# The EWMA run length: integral equation and Gauss–Legendre solution

## The chart and the two claims

An ion implanter is monitored by one sheet resistance reading $R_t$ per run, $t=1,2,\dots$ The target $\mu_0$ and the standard deviation $\sigma$ of a reading are known constants. The standardized readings $X_t=(R_t-\mu_0)/\sigma$ are taken to be independent, with a common density $f$. For normal readings with no shift, $f$ is $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, with distribution function $\Phi$.

The exponentially weighted moving average (EWMA) with weight $0<r\le1$ is

$$Z_t=aZ_{t-1}+rX_t,\qquad a=1-r,\qquad Z_0=z.$$

The run length $N$ is the first $t\ge1$ at which $|Z_t|>H$, where $H>0$ is a fixed limit. The average run length (ARL) from the start $z$ is $L(z)=\mathbb E[N]$. Starts lie in $J=[-H,H]$, and $\|g\|$ is the supremum of $|g|$ on $J$. Define

$$K(z,y)=\frac1r f\!\left(\frac{y-az}{r}\right),\qquad p(z)=\int_J K(z,y)\,dy,\qquad q=\|p\|.$$

**Claim 1.** If $q<1$, then $L$ is the unique bounded solution of

$$L(z)=1+\frac1r\int_{-H}^{H}L(y)\,f\!\left(\frac{y-(1-r)z}{r}\right)dy.\tag{1}$$

To solve (1), take the zeros $x_1,\dots,x_m$ of the Legendre polynomial $P_m$. The Gauss–Legendre rule on $J$ is

$$Q_mg=\sum_{j=1}^m w_j\,g(y_j),\qquad y_j=Hx_j,\qquad w_j=\frac{2H(1-x_j^2)}{m^2P_{m-1}(x_j)^2}.$$

Its weights are positive and add up to $2H$, and the rule is symmetric about zero. Its remainder $\Delta_mg=\int_Jg\,dy-Q_mg$ vanishes for polynomials of degree up to $2m-1$. Replacing the integral in (1) by the rule gives

$$L_m(z)=1+\sum_{j=1}^m w_jK(z,y_j)\,L_m(y_j).\tag{2}$$

Setting $z$ equal to each node gives $m$ linear equations for the values $L_m(y_j)$. Once these are known, (2) defines $L_m$ on all of $J$.

**Claim 2.** For $f=\varphi$, equation (2) has a unique solution for all sufficiently large $m$, and $m^\nu\|L-L_m\|\to0$ for every fixed power $\nu$.

Route A proves both claims by conditioning on the first reading and estimating real derivatives. Route B proves them by summing over whole paths and estimating in the complex plane. At each prompt, write down your prediction before reading on.

## Two facts about the normal kernel

For $f=\varphi$ the kernel is

$$K(z,y)=\kappa\exp\!\left[-\frac{(y-az)^2}{2r^2}\right],\qquad \kappa=\frac1{r\sqrt{2\pi}}.$$

> **Predict.** At which start is $p(z)$ largest, and is that largest value below 1?

Integration gives $p(z)=\Phi((H-az)/r)-\Phi((-H-az)/r)$, an even function. Its derivative is

$$p'(z)=\frac ar\left[\varphi\!\left(\frac{H+az}{r}\right)-\varphi\!\left(\frac{H-az}{r}\right)\right],$$

which is nonpositive for $z\ge0$. The maximum is therefore at the centre:

$$q=\operatorname{erf}\!\left(\frac{H}{r\sqrt2}\right)<1.\tag{3}$$

The normal chart thus meets the premise of Claim 1.

The second fact concerns two kernels that share a variable. Completing the square gives

$$(y-au)^2+(v-ay)^2=(1+a^2)(y-c)^2+\frac{(v-a^2u)^2}{1+a^2},\qquad c=\frac{a(u+v)}{1+a^2}.$$

As a function of $y$, the product $K(u,y)K(y,v)$ is therefore a Gaussian of width $s=r/\sqrt{1+a^2}$, which is at most $r$.

Call $G(y)=A\exp[-(y-c)^2/(2\tau^2)]$ a *bump of height* $A$ if $A>0$, the centre $c$ is real and $\tau\ge s$. For all real $u$ and $v$, the kernel $K(u,y)$ is a bump of height $\kappa$, and $K(u,y)K(y,v)$ is a bump of height at most $\kappa^2$. Both routes measure the interval against the bump width through

$$\beta=\frac{H^2}{8s^2}=\frac{(1+a^2)H^2}{8r^2}.$$

## Route A: the first reading and real derivatives

### A1. The integral equation

> **Predict.** What is the density of $Z_1$ for a given start $z$? Where does the factor $1/r$ come from?

The event $Z_1\le y$ is the event $X_1\le(y-az)/r$. Differentiating its probability with respect to $y$ gives the density $K(z,y)$, with $1/r$ supplied by the chain rule. Hence $p(z)$ is the probability that the first reading gives no signal.

The first reading counts one toward the run length, whatever its value. If $Z_1$ falls outside $J$, the run ends. If $Z_1=y$ lies in $J$, the later readings are independent of $X_1$ and have the original distribution. The remaining run is then distributed as a new run started from $y$.

The mean of $N$ has not yet been shown to be finite, so apply this argument to $L^{(n)}(z)=\mathbb E[\min(N,n)]$:

$$L^{(n+1)}(z)=1+\int_JK(z,y)\,L^{(n)}(y)\,dy,\qquad L^{(0)}=0.$$

> **Predict.** What bound on $\|L^{(n)}\|$ holds for every $n$?

The recursion gives $\|L^{(n+1)}\|\le1+q\|L^{(n)}\|$, and induction gives $\|L^{(n)}\|\le1/(1-q)$. As $n$ grows, $\min(N,n)$ increases to $N$. The monotone convergence theorem, applied to both sides of the recursion, yields (1) together with

$$\|L\|\le\frac1{1-q}.\tag{4}$$

The difference $d$ of two bounded solutions satisfies $d(z)=\int_JK(z,y)d(y)\,dy$. Thus $\|d\|\le q\|d\|$, which forces $d=0$. Claim 1 is proved.

### A2. The quadrature error of a bump

From here on take $f=\varphi$. The Gauss remainder theorem states that, if $g$ has $2m$ continuous derivatives on $J$, then for some $\xi$ in $J$

$$\Delta_mg=\frac{(2H)^{2m+1}(m!)^4}{(2m+1)\,[(2m)!]^3}\,g^{(2m)}(\xi).$$

> **Predict.** High derivatives of a Gaussian grow with their order. Do they grow fast enough to cancel the factorials in this denominator?

Use the Fourier representation

$$e^{-u^2/2}=\int_{-\infty}^{\infty}\varphi(\omega)\cos(\omega u)\,d\omega.$$

Differentiating $2m$ times puts a factor $\pm\omega^{2m}$ under the integral. Since the cosine is at most 1 in magnitude, the derivative is bounded by the normal moment $(2m)!/(2^m m!)$. Rescaling to a bump of height $A$ and width $\tau\ge s$ gives

$$|G^{(2m)}(y)|\le\frac{A\,(2m)!}{2^m\,m!\,s^{2m}}.$$

Insert this in the remainder formula and collect the factorials:

$$|\Delta_mG|\le A\,\frac{2H\,(2H^2/s^2)^m}{(2m+1)\,m!\,\binom{2m}{m}^2}.$$

The sequence $m\binom{2m}{m}^2/16^m$ equals $1/4$ at $m=1$. It increases, because the ratio of successive terms is $(2m+1)^2/[4m(m+1)]>1$. Hence $(2m+1)\binom{2m}{m}^2\ge16^m/2$, and

$$|\Delta_mG|\le A\,\delta_m,\qquad \delta_m=4H\,\frac{\beta^m}{m!}.\tag{5}$$

One factorial survives in the denominator, so $\delta_m\to0$.

### A3. Solvability of the linear system

> **Predict.** Which property of the discrete kernel should take the place of $q<1$?

It is a bound below 1 on the row sums. Since $K(z,y)$ is a bump of height $\kappa$, (5) gives, for every $z$ in $J$,

$$\sum_jw_jK(z,y_j)\le p(z)+\kappa\delta_m\le q+\kappa\delta_m.$$

Take $m$ large enough that $\kappa\delta_m<1-q$. All terms of the sum are positive. For a solution of the homogeneous nodal equations, the largest magnitude of a component is then at most $q+\kappa\delta_m$ times itself, so it is zero. The square system is therefore nonsingular, and (2) has a unique solution.

### A4. The error of the solution

Subtract (2) from (1), adding and subtracting the rule applied to $K(z,y)L(y)$:

$$L(z)-L_m(z)=\Delta_m[K(z,\cdot)L]+\sum_jw_jK(z,y_j)\,[L(y_j)-L_m(y_j)].\tag{6}$$

> **Predict.** The first term contains the unknown function $L$, which is not a bump. How can (5) be applied to it?

Substitute (1) for $L(y)$:

$$K(z,y)L(y)=K(z,y)+\int_JK(z,y)K(y,v)\,L(v)\,dv.$$

As a function of $y$, this is a bump plus a superposition of bumps. The integrand is bounded, so Fubini's theorem lets $\Delta_m$, which acts on $y$, pass under the integral over $v$. With (4) and (5),

$$|\Delta_m[K(z,\cdot)L]|\le\kappa\delta_m+\frac{2H\kappa^2\delta_m}{1-q}.$$

The sum in (6) is at most $(q+\kappa\delta_m)\|L-L_m\|$ in magnitude. Take the supremum over $z$ and move this term to the left. For $\kappa\delta_m<1-q$ the result is

$$\|L-L_m\|\le\frac{\kappa\delta_m}{1-q-\kappa\delta_m}\left(1+\frac{2H\kappa}{1-q}\right).\tag{7}$$

For large $m$ the right side is at most a constant times $\delta_m$. The ratio of successive terms of $m^\nu\delta_m$ is $(1+1/m)^\nu\beta/(m+1)$, which tends to zero. Hence $m^\nu\delta_m\to0$ for every $\nu$, and Claim 2 is proved.

## Route B: whole paths and the complex plane

### B1. The integral equation

Begin again with a general density $f$ and $q<1$. The first $n$ readings have the joint density $f(x_1)\cdots f(x_n)$, where $x_t$ now denotes a value of $X_t$. They determine a path $z_1,\dots,z_n$ of the average, and the inverse map is $x_t=(z_t-az_{t-1})/r$ with $z_0=z$.

> **Predict.** What is the Jacobian determinant of this map, and which set of paths corresponds to $N>n$?

The Jacobian matrix is triangular with $1/r$ at each diagonal place, so its determinant is $r^{-n}$. The path therefore has the density $\prod_tK(z_{t-1},z_t)$. The event $N>n$ says that all $n$ coordinates lie in $J$. Its probability is an integral over a cube:

$$S_n(z)=\int_{J^n}\prod_{t=1}^nK(z_{t-1},z_t)\,dz_1\cdots dz_n,\qquad S_0=1.\tag{8}$$

Integrate over $z_n$ first, then over $z_{n-1}$, and so on. Each integration contributes a factor of at most $q$, so $S_n\le q^n$.

> **Predict.** How is the mean of $N$ built from the probabilities $S_n$?

A run of length $N$ satisfies $N>n$ for the $N$ values $n=0,\dots,N-1$. So $N$ is the sum of the indicators of these events, and Tonelli's theorem gives

$$L(z)=\sum_{n=0}^\infty S_n(z).\tag{9}$$

The series converges uniformly, and its sum is at most $1/(1-q)$.

In the integral for $S_{n+1}$, leave the integration over $z_1$ until last. The inner integral is (8) with $z_1$ as its start, so

$$S_{n+1}(z)=\int_JK(z,y)\,S_n(y)\,dy.$$

Sum over $n\ge0$. The left side becomes $L(z)-1$ and the right side becomes $\int_JK(z,y)L(y)\,dy$. This is (1).

Now let $g$ be any bounded solution of (1). Substituting the equation into itself repeatedly writes $g$ as $S_0+\dots+S_{n-1}$ plus a remainder of magnitude at most $q^n\|g\|$. The remainder tends to zero, so $g$ equals the series (9). Claim 1 is proved.

### B2. The quadrature error of a bump

Take $f=\varphi$, let $G$ be a bump of height $A$, and put $y=\tfrac H2(\zeta+\zeta^{-1})$ with $\zeta$ complex. As a function of $\zeta$, the bump is analytic for $\zeta\ne0$ and unchanged by $\zeta\to1/\zeta$. Its Laurent series is therefore

$$G=b_0+\sum_{l\ge1}b_l\,(\zeta^l+\zeta^{-l}).$$

On the unit circle $\zeta=e^{i\theta}$ we have $y=H\cos\theta$. The Chebyshev polynomials are defined by $T_l(\cos\theta)=\cos l\theta$, so on $J$

$$G(y)=b_0+2\sum_{l\ge1}b_l\,T_l(y/H),$$

with uniform convergence.

> **Predict.** How large can $|G|$ become on the circle $|\zeta|=\rho>1$? Does the bound need to depend on the centre of the bump?

On that circle $|\operatorname{Im}y|\le\tfrac H2(\rho-\rho^{-1})\le H\rho/2$. For a real centre $c$,

$$\operatorname{Re}[-(y-c)^2]=(\operatorname{Im}y)^2-(\operatorname{Re}y-c)^2\le(\operatorname{Im}y)^2.$$

Hence $|G|\le A\exp[H^2\rho^2/(8s^2)]=Ae^{\beta\rho^2}$, wherever the centre lies. Cauchy's estimate for Laurent coefficients gives $|b_l|\le Ae^{\beta\rho^2}\rho^{-l}$.

> **Predict.** Which Chebyshev terms can contribute to $\Delta_mG$?

Terms with $l<2m$ have zero remainder because of their degree. Terms with odd $l$ have zero remainder because the interval and the rule are symmetric. For the other terms, $|T_l|\le1$ bounds the integral by $2H$, and the positive weights bound the rule by $2H$. Each such polynomial therefore has a remainder of at most $4H$. Summing over $l=2m,2m+2,\dots$ gives

$$|\Delta_mG|\le\frac{8HA\,e^{\beta\rho^2}\rho^{-2m}}{1-\rho^{-2}}.$$

> **Predict.** Any $\rho>1$ is allowed. Which choice makes the numerator smallest?

The derivative of $\beta\rho^2-2m\ln\rho$ vanishes at its minimum, $\rho^2=m/\beta$. For $m\ge2\beta$ this choice has $\rho>1$ and makes the denominator at least $1/2$. Therefore

$$|\Delta_mG|\le A\,\eta_m,\qquad \eta_m=16H\left(\frac{e\beta}{m}\right)^m.\tag{10}$$

### B3. The discrete sum over paths

Let $S_{n,m}(z)$ be the result of replacing each of the $n$ integrals in (8) by $Q_m$, with $S_{0,m}=1$. It is a weighted sum over paths that visit the nodes.

By (10), the rule applied to a single kernel gives at most $\bar q=q+\kappa\eta_m$. Take $m\ge2\beta$ large enough that $\bar q<1$. Summing from the last coordinate backward gives $0\le S_{n,m}\le\bar q^{\,n}$, so the series $\sum_nS_{n,m}$ converges.

> **Predict.** Which equation does the sum of this series satisfy?

Leaving the first coordinate until last gives

$$S_{n+1,m}(z)=\sum_jw_jK(z,y_j)\,S_{n,m}(y_j).$$

Summation over $n$ yields (2). Any other solution of (2), substituted into itself repeatedly, equals a partial sum of the series plus a remainder bounded by a constant times $\bar q^{\,n}$. The solution is thus unique, and $L_m=\sum_nS_{n,m}$.

### B4. Replacing one integral at a time

To compare $S_n$ with $S_{n,m}$, change the integrals into sums one by one. Let $D_i$ be the result of applying $Q_m$ to the coordinates before $z_i$, the remainder $\Delta_m$ to $z_i$, and the integral to the coordinates after it. The intermediate expressions cancel in pairs, leaving

$$S_n-S_{n,m}=D_1+\dots+D_n.$$

> **Predict.** How many factors of the path density contain $z_i$?

For $i<n$ there are two, $K(z_{i-1},z_i)K(z_i,z_{i+1})$. They form a bump, so $\Delta_m$ gives at most $\kappa^2\eta_m$ in magnitude. The integrals beyond $z_{i+1}$ give at most $q^{n-i-1}$, and the integral over $z_{i+1}$ gives a factor $2H$. The sums over the earlier coordinates give at most $\bar q^{\,i-1}$.

For $i=n$ there is one factor, a bump of height $\kappa$, so $|D_n|\le\kappa\eta_m\bar q^{\,n-1}$. Together,

$$|S_n-S_{n,m}|\le\kappa\eta_m\left[\bar q^{\,n-1}+2H\kappa\sum_{i=1}^{n-1}\bar q^{\,i-1}q^{\,n-i-1}\right].\tag{11}$$

Sum over $n\ge1$. The first term in the bracket gives $1/(1-\bar q)$. In the double sum, the exponents $i-1$ and $n-i-1$ run independently over the nonnegative integers, giving $1/[(1-\bar q)(1-q)]$. For $m\ge2\beta$ and $\kappa\eta_m<1-q$, therefore,

$$\|L-L_m\|\le\frac{\kappa\eta_m}{1-q-\kappa\eta_m}\left(1+\frac{2H\kappa}{1-q}\right).\tag{12}$$

For large $m$ the right side is at most a constant times $\eta_m$. Once $m\ge2e\beta$, we have $\eta_m\le16H\,2^{-m}$, and $m^\nu2^{-m}\to0$ for every $\nu$. Claim 2 is proved again.

> **Predict.** The bounds (7) and (12) have the same form. Which is smaller?

The exponential series gives $e^m\ge m^m/m!$, so $\delta_m\le\eta_m/4$. Their common form increases with $\delta_m$ or $\eta_m$, so (7) is the smaller wherever both apply.

## The implant chart with no shift

Take normal readings with no shift and the weight $r$ = 0.5. For a fixed start and no stopping, the variance of $Z_t$ is $r^2(1+a^2+\dots+a^{2t-2})$, which tends to $r/(2-r)$. Set the limit at $k$ = 3 times the corresponding standard deviation:

$$H=k\sqrt{\frac r{2-r}}.$$

This gives $H$ = 1.732. For a model process with an assumed target of 250 Ω/sq and an assumed standard deviation of 2 Ω/sq, the smoothed sheet resistance $\mu_0+\sigma Z_t$ signals below 246.54 Ω/sq or above 253.46 Ω/sq. Neither assumed value enters (1).

The constants in the bounds are $\kappa$ = 0.798, $\beta$ = 1.875 and $1-q$ = 5.32 × 10⁻⁴. Both $\delta_m$ and $\eta_m$ decrease for $m>\beta$. The condition of (7) holds from $m=11$ on, and the conditions of (12) hold from $m=13$ on.

> **Predict.** How does the absence of a shift reduce the size of the linear system?

Since $K(-z,-y)=K(z,y)$, the function $L(-z)$ also solves (1), and uniqueness makes $L$ even. For even $m$, an even solution of (2) follows from $m/2$ equations on the positive nodes:

$$L_m(y_i)=1+\sum_{y_j>0}w_j\,[K(y_i,y_j)+K(y_i,-y_j)]\,L_m(y_j).$$

Solving these with $m=20$ and putting $z=0$ in (2) gives an ARL of 397.461 readings for a chart started on target. The quadrature error of this value is at most 6.4 × 10⁻⁶ by (7) and at most 2.9 × 10⁻⁴ by (12). A start at the limit, $z=H$, gives the shorter ARL of 378.4 readings.

To follow the convergence, define the difference $\epsilon_m=|L_m(0)-L_{20}(0)|$ and the local exponent

$$\nu_m=\frac{\ln(\epsilon_{m-2}/\epsilon_m)}{\ln[m/(m-2)]}.$$

> **Predict.** An error proportional to $m^{-\nu}$ would give the constant local exponent $\nu$. What do you expect here?

| $m$ | $L_m(0)$ | $\epsilon_m$ | $\nu_m$ |
|---|---|---|---|
| 4 | 41.4296 | 356 | – |
| 6 | 267.3584 | 130 | 2.5 |
| 8 | 392.6574 | 4.80 | 11.5 |
| 10 | 397.3911 | 0.0697 | 19.0 |
| 12 | 397.4601 | 6.9 × 10⁻⁴ | 25.4 |

The exponent rises from row to row. The bound (7) for $m=20$ is less than a tenth of the smallest difference in the table, so each $\epsilon_m$ gives the true error of its row to within a tenth of $\epsilon_m$.

The number of nodes $m$ runs along the horizontal axis of the plot, which compares $\epsilon_m$ for $r$ = 0.5 and $k$ = 3 with $C\delta_m$ and $C\eta_m$, the large-$m$ forms of (7) and (12), where $C=\kappa[1+2H\kappa/(1-q)]/(1-q)$. The vertical lines mark the values of $m$ from which the two bounds apply. The points and both curves bend downward on the logarithmic scale, faster than a geometric decay, but the estimates are very cautious: at $m=12$, $C\delta_m$ is 3.1 × 10⁵ times $\epsilon_m$.

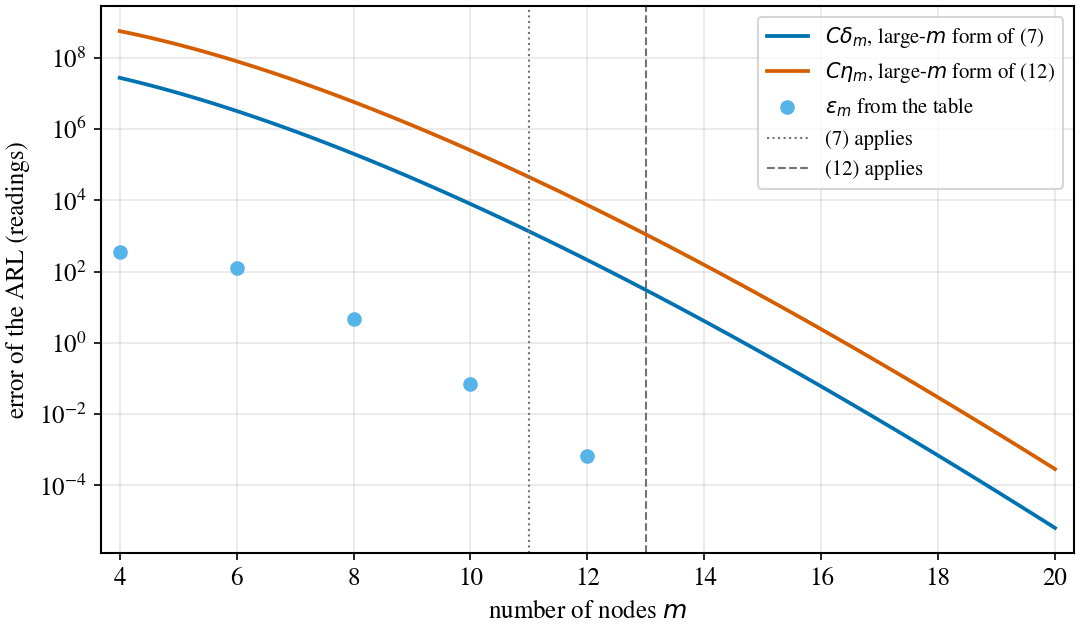

> **Predict.** What does (1) become for $r=1$, when each reading is judged on its own?

Then $a=0$, the kernel does not depend on $z$, and $L$ is a constant satisfying $L=1+qL$. Hence $L=1/(1-q)$, with $H=k$ in (3). For the same $k$ this is 370.4 readings, fewer than the ARL found above for the smoothed chart started on target.

## What each route assumes

**Shared premises.** Both routes take independent readings with one density, known $\mu_0$ and $\sigma$, a constant weight and fixed limits. For Claim 1 both require $q<1$, and neither requires a derivative of $f$. For Claim 2 both use the normal kernel through its bumps, and both use the positivity of the Gauss weights. Neither route uses a result of the other.

**Route A.** The equation rests on the restart property: after a reading without a signal, the future depends on the past through the current average, by the same rule at every step. The convergence proof rests on the Gauss remainder theorem and on bounds for the real derivatives of a bump. It uses (1) itself to write $K(z,y)L(y)$ in terms of bumps, and it uses the row sums to turn a quadrature error into an error of the solution.

**Route B.** The equation rests on the product form of the joint density and on interchanging sums and integrals of nonnegative terms. The convergence proof rests on the analyticity of a bump in the whole complex plane and on its growth away from the real axis. From the rule it takes the degree $2m-1$, the symmetry and the positive weights, without the remainder theorem. Through (11) it also bounds the error of each probability $S_n$, and so of the run length distribution.

> **Predict.** Which step of each route uses the premise that the limits are fixed?

In Route A it is the statement that the remaining run is distributed as a new run. In Route B it is the identification of the inner integral of $S_{n+1}$ with $S_n$. The path integral (8) itself holds for limits that vary with $t$, once the cube is replaced by the product of the successive intervals.

> **Predict.** Does either convergence proof depend on the mean of the readings being zero?

A constant standardized shift $\gamma$ gives $f(x)=\varphi(x-\gamma)$ and replaces $az$ by $az+r\gamma$ in the kernel. The kernel and the product of two kernels remain bumps, with the same widths and the same bounds $\kappa$ and $\kappa^2$ on their heights. The probability $p(z)$ is still that of a standard normal variable lying in an interval of length $2H/r$, so it cannot exceed the value (3). Both proofs use $q$ as an upper bound on $p$. The estimates (7) and (12), with $q$ taken from (3), therefore hold for every constant shift of the mean.